# The double acceptor as a two-hole atom: the screened exponent

A Zn atom on a Ge site brings two valence electrons where the host atom had four. Once the surrounding bonds are completed with two electrons from the valence band, the site carries the charge $-2e$ and can bind two holes. This guide derives the energies of both holes from a trial function with one adjustable exponent. At each **Pause**, write down your own prediction before you read on.

## 1. Premises and conventions

1. The valence band has a single isotropic, parabolic maximum at $E_v$, with effective hole mass $m^*>0$. Holes are identical spin-½ fermions.
2. The host is a uniform medium with static relative permittivity $\varepsilon_r$.
3. The acceptor core is a fixed point charge $-Ze$, where $e>0$. The double acceptor has $Z=2$, but $Z$ stays general for now.
4. The forces are the Coulomb forces in this medium, and they do not depend on spin.
5. A hole at rest at the band edge, far from the core, has energy zero. Bound holes have negative energy.

With $n$ bound holes the centre has charge $(n-Z)e$. For $Z=2$ it is therefore neutral with two holes, singly negative with one and doubly negative with none.

The two-hole Hamiltonian is

$$
H=-\frac{\hbar^2}{2m^*}\left(\nabla_1^2+\nabla_2^2\right)-\frac{e^2}{4\pi\varepsilon_0\varepsilon_r}\left(\frac{Z}{r_1}+\frac{Z}{r_2}-\frac{1}{r_{12}}\right).
$$

Both holes are attracted by the negative core and repel each other.

**Pause.** Three material parameters, $m^*$, $\varepsilon_r$ and $Z$, appear in $H$. How many survive if length and energy are measured in suitable units?

Only $Z$ survives. Define

$$
a^*=\frac{4\pi\varepsilon_0\varepsilon_r\hbar^2}{m^*e^2},\qquad
\mathrm{Ry}^*=\frac{\hbar^2}{2m^*a^{*2}} .
$$

The first definition gives $e^2/(4\pi\varepsilon_0\varepsilon_r a^*)=\hbar^2/(m^*a^{*2})=2\,\mathrm{Ry}^*$. With lengths in $a^*$ and energies in $\mathrm{Ry}^*$, the Hamiltonian becomes

$$
H=-\nabla_1^2-\nabla_2^2-\frac{2Z}{r_1}-\frac{2Z}{r_2}+\frac{2}{r_{12}} .
$$

These units hold until the numerical illustration.

## 2. One hole: the reference energy

An ionisation energy is a difference, so the energy of the hole that stays behind is needed as well. Its Hamiltonian is $h=-\nabla^2-2Z/r$.

**Pause.** Can you find a lower bound on $\langle h\rangle$ by writing down a square that contains $\nabla\varphi$ and $Z\varphi$?

Take a real, normalised $\varphi$ with finite kinetic energy. Real functions suffice because $h$ is real. With $\hat{\mathbf r}$ the radial unit vector,

$$
0\le\int\left|\nabla\varphi+Z\hat{\mathbf r}\varphi\right|^2d^3r
=\int|\nabla\varphi|^2d^3r+2Z\int\varphi\,\partial_r\varphi\,d^3r+Z^2 .
$$

The middle integral follows from integration by parts along the radius:

$$
\int\varphi\,\partial_r\varphi\,d^3r=\frac12\int d\Omega\int_0^\infty r^2\,\partial_r(\varphi^2)\,dr
=-\int d\Omega\int_0^\infty r\varphi^2\,dr=-\left\langle\frac1r\right\rangle .
$$

Hence $\langle h\rangle=\int|\nabla\varphi|^2d^3r-2Z\langle1/r\rangle\ge-Z^2$. Equality requires $\nabla\varphi=-Z\hat{\mathbf r}\varphi$, which is solved by $\varphi\propto e^{-Zr}$. This function is normalisable, so the bound is reached:

$$
E_1=-Z^2 .
$$

## 3. Two holes: choosing the trial function

Without the repulsion, both holes would occupy $e^{-Zr}$ with opposite spins.

**Pause.** The repulsion is now switched on. If the exponential form is kept and its exponent $\zeta$ is left free, do you expect $\zeta$ to end above or below $Z$?

Keep your answer until Section 5. The trial function is

$$
\Psi=\varphi(r_1)\varphi(r_2)\,\chi_{\text{singlet}},\qquad
\varphi(r)=\sqrt{\frac{\zeta^3}{\pi}}\;e^{-\zeta r},\qquad \zeta>0 .
$$

The spatial part is symmetric and the spin singlet is antisymmetric, so $\Psi$ has the antisymmetry that fermions require. The normalisation follows from

$$
4\pi\,\frac{\zeta^3}{\pi}\int_0^\infty r^2e^{-2\zeta r}dr=4\zeta^3\,\frac{2}{(2\zeta)^3}=1 .
$$

By the variational theorem, $\langle\Psi|H|\Psi\rangle$ is not below the lowest eigenvalue of $H$ for any $\zeta>0$. The best choice within this family is the $\zeta$ that makes the expectation value smallest.

## 4. The three expectation values

**Kinetic energy.** Integration by parts turns $\langle-\nabla^2\rangle$ into $\int|\nabla\varphi|^2d^3r$. Since $\partial_r\varphi=-\zeta\varphi$, each hole contributes $\zeta^2$.

**Attraction.** For each hole,

$$
\left\langle\frac1r\right\rangle=4\zeta^3\int_0^\infty r\,e^{-2\zeta r}dr=4\zeta^3\,\frac{1}{(2\zeta)^2}=\zeta ,
$$

so the attraction contributes $-2Z\zeta$.

**Repulsion.** Here both positions enter.

**Pause.** The density $\rho=\varphi^2$ is spherical. Which theorem reduces the six-dimensional integral to radial ones?

It is Newton's shell theorem: a spherical shell acts outside as if its charge sat at the centre, and it produces a constant potential inside. Let $v(r)$ be the average of $1/r_{12}$ over the position of one hole, with the other held at radius $r$. Then

$$
v(r)=\frac1r\int_0^r4\pi s^2\rho(s)\,ds+\int_r^\infty4\pi s\,\rho(s)\,ds,\qquad
\rho(s)=\frac{\zeta^3}{\pi}e^{-2\zeta s}.
$$

The two integrals are

$$
\int_0^r4\pi s^2\rho\,ds=1-e^{-2\zeta r}\left(1+2\zeta r+2\zeta^2r^2\right),
$$

$$
\int_r^\infty4\pi s\rho\,ds=e^{-2\zeta r}\left(\zeta+2\zeta^2r\right).
$$

After division of the first by $r$, the terms in $\zeta^2r$ cancel in the sum:

$$
v(r)=\frac1r-e^{-2\zeta r}\left(\frac1r+\zeta\right).
$$

Averaging over the second hole gives

$$
\left\langle\frac1{r_{12}}\right\rangle=\int\rho\,v\,d^3r
=\zeta-4\zeta^3\int_0^\infty\left(r+\zeta r^2\right)e^{-4\zeta r}dr .
$$

The remaining integral is $1/(4\zeta)^2+2\zeta/(4\zeta)^3=3/(32\zeta^2)$. Therefore

$$
\left\langle\frac1{r_{12}}\right\rangle=\zeta-\frac{3\zeta}{8}=\frac{5\zeta}{8},
\qquad
\left\langle\frac2{r_{12}}\right\rangle=\frac{5\zeta}{4}.
$$

The repulsion is counted once, because there is one pair.

## 5. The screened exponent

Adding two kinetic terms, two attractions and one repulsion gives

$$
E(\zeta)=2\zeta^2-4Z\zeta+\frac54\zeta
=2\zeta^2-4\zeta\left(Z-\frac5{16}\right).
$$

**Pause.** Complete the square. Where is the minimum, and was your prediction from Section 3 right?

With $\zeta_0=Z-\frac5{16}$,

$$
E(\zeta)=2(\zeta-\zeta_0)^2-2\zeta_0^2 .
$$

For $Z>\frac5{16}$ the point $\zeta_0$ lies in the allowed range $\zeta>0$, and the square vanishes there. The minimum is

$$
\boxed{\;\zeta_0=Z-\frac5{16},\qquad E_2=-2\left(Z-\frac5{16}\right)^2\;}
$$

in units of $1/a^*$ and $\mathrm{Ry}^*$. The exponent ends below $Z$. Each hole occupies the orbital that a single hole would have around a core of charge number $Z-\frac5{16}$, so in this sense the other hole screens $\frac5{16}$ of a charge.

The virial theorem offers a check. For Coulomb forces and an optimised length scale, the total energy must equal minus the kinetic energy. The kinetic energy here is $2\zeta_0^2$, and $E_2=-2\zeta_0^2$.

## 6. Ionisation energies

**Pause.** The total energy is $-2\zeta_0^2$, shared by two equivalent holes. Is the energy needed to remove one of them $\zeta_0^2$?

It is not. When one hole leaves, the other is no longer repelled, and its energy becomes $E_1=-Z^2$ instead of $-\zeta_0^2$. The removed hole ends at rest at the band edge with energy zero. The first ionisation energy is thus

$$
I_1=E_1-E_2=2\left(Z-\frac5{16}\right)^2-Z^2=Z^2-\frac54Z+2\left(\frac5{16}\right)^2 .
$$

Removing the last hole costs

$$
I_2=0-E_1=Z^2 .
$$

The difference defines the interaction energy $U$:

$$
U=I_2-I_1=E_2+E_0-2E_1=\frac54Z-2\left(\frac5{16}\right)^2,\qquad E_0=0 .
$$

Both terms of $U$ have a meaning. If the holes kept the one-hole exponent $\zeta=Z$, their repulsion would be $\frac54Z$. Letting the exponent relax from $Z$ to $\zeta_0$ lowers the energy by $E(Z)-E(\zeta_0)=2(\frac5{16})^2$.

**Pause.** For which $Z$ does this trial function show that the second hole is bound?

It does so when $I_1>0$, that is, when $\sqrt2\,(Z-\frac5{16})>Z$. Solving for $Z$ gives

$$
Z>\frac{5\,(2+\sqrt2)}{16},
$$

which is 1.067. The double acceptor meets this condition. For $Z=1$ the trial energy lies above $E_1$. That does not settle whether a second hole is bound there, because the lowest eigenvalue may lie below the trial energy.

## 7. On which side do the errors lie?

**Pause.** $E_1$ is an eigenvalue, while $E_2$ is a variational upper bound. Is $I_1$ too large or too small for the stated Hamiltonian?

Let $E_2^{\min}\le E_2$ be the lowest eigenvalue of the two-hole Hamiltonian. Its first ionisation energy is $E_1-E_2^{\min}\ge I_1$. The trial function therefore gives

- a lower bound for the first ionisation energy,
- an upper bound for the interaction energy $U$,
- an upper bound for the ratio $I_2/I_1$, provided $I_1>0$.

The value $I_2=Z^2$ carries no variational error.

## 8. From ionisation energies to charge states

Let the electron Fermi level lie at $E_F=E_v+x\,\mathrm{Ry}^*$. Binding $n$ holes means that $n$ electrons are taken from the centre and placed in the reservoir at $E_F$. Relative to the centre without holes, the energy is

$$
G_n=E_n+nx .
$$

The term $E_n$ is the cost with the electrons delivered at $E_v$, and $nx$ is the cost of lifting them from there to $E_F$.

**Pause.** At which values of $x$ does the number of bound holes change at zero temperature?

At zero temperature the state with the smallest $G_n$ is occupied. The differences are

$$
G_2-G_1=x-I_1,\qquad G_1-G_0=x-I_2 .
$$

For $Z=2$ both $I_1$ and $U$ are positive, so there are three ranges:

- $x<I_1$: two holes are bound and the acceptor is neutral.
- $I_1<x<I_2$: one hole is bound and the acceptor is singly negative.
- $x>I_2$: no hole is bound and the acceptor is doubly negative.

The acceptor levels therefore lie at $E_v+I_1\mathrm{Ry}^*$ and $E_v+I_2\mathrm{Ry}^*$. The singly negative state occupies a Fermi-level window of width $U\,\mathrm{Ry}^*$.

## 9. Numerical illustration: a Zn-like double acceptor in Ge

Set $Z=2$. For the permittivity, take the compiled static dielectric constant of Ge, $\varepsilon_r$ = 16.2 at 300 K (Ioffe Institute). The single isotropic band of premise 1 is given an assumed hole mass of 0.2 electron masses. The energies and lengths below are therefore results of this model.

The definitions of Section 1, written with the hydrogen values $\mathrm{Ry}$ and $a_0$ and the free-electron mass $m_e$, become

$$
\mathrm{Ry}^*=\mathrm{Ry}\,\frac{m^*/m_e}{\varepsilon_r^2},\qquad
a^*=a_0\,\frac{\varepsilon_r}{m^*/m_e}.
$$

They give $\mathrm{Ry}^*$ = 10.4 meV and $a^*$ = 4.29 nm.

**Pause.** Estimate the first level before you look: is it more or less than half as deep as the second?

The screened exponent is $\zeta_0=2-\frac5{16}$, or 1.688. The formulas of Section 6 then give:

| Quantity | Formula | In $\mathrm{Ry}^*$ | In meV |
|---|---|---|---|
| First ionisation energy $I_1$ | $2\zeta_0^2-Z^2$ | 1.70 | 17.6 |
| Second ionisation energy $I_2$ | $Z^2$ | 4 | 41.5 |
| Interaction energy $U$ | $I_2-I_1$ | 2.30 | 23.9 |

The first level is less than half as deep as the second: the ratio $I_2/I_1$ is 2.36. This ratio contains neither $m^*$ nor $\varepsilon_r$, so the assumed mass does not affect it. By Section 7 it is an upper bound for the ratio that follows from the stated Hamiltonian.

The orbital size follows from the radial density, which is proportional to $r^2e^{-2\zeta r}$ and peaks at $r=1/\zeta$. In the neutral acceptor this radius is $a^*/\zeta_0$ = 2.54 nm. After one hole has left, the other contracts to $a^*/2$ = 2.14 nm.

At zero temperature, the model acceptor is neutral while the Fermi level lies less than 17.6 meV above $E_v$. It is singly negative from there up to 41.5 meV, and doubly negative above.

The plot below shows the energies $G_n$ of Section 8, converted to meV, against the Fermi level for $Z=2$, $\varepsilon_r$ = 16.2 and $m^*/m_e$ = 0.2. The lowest line gives the occupied charge state, and it changes at the two marked acceptor levels. Between them the singly negative state is lowest, over a window of width $U$ = 23.9 meV.

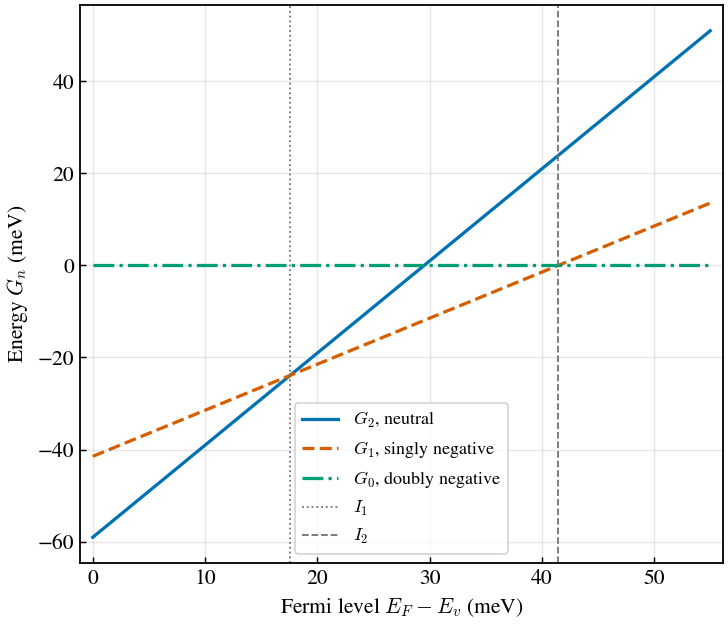

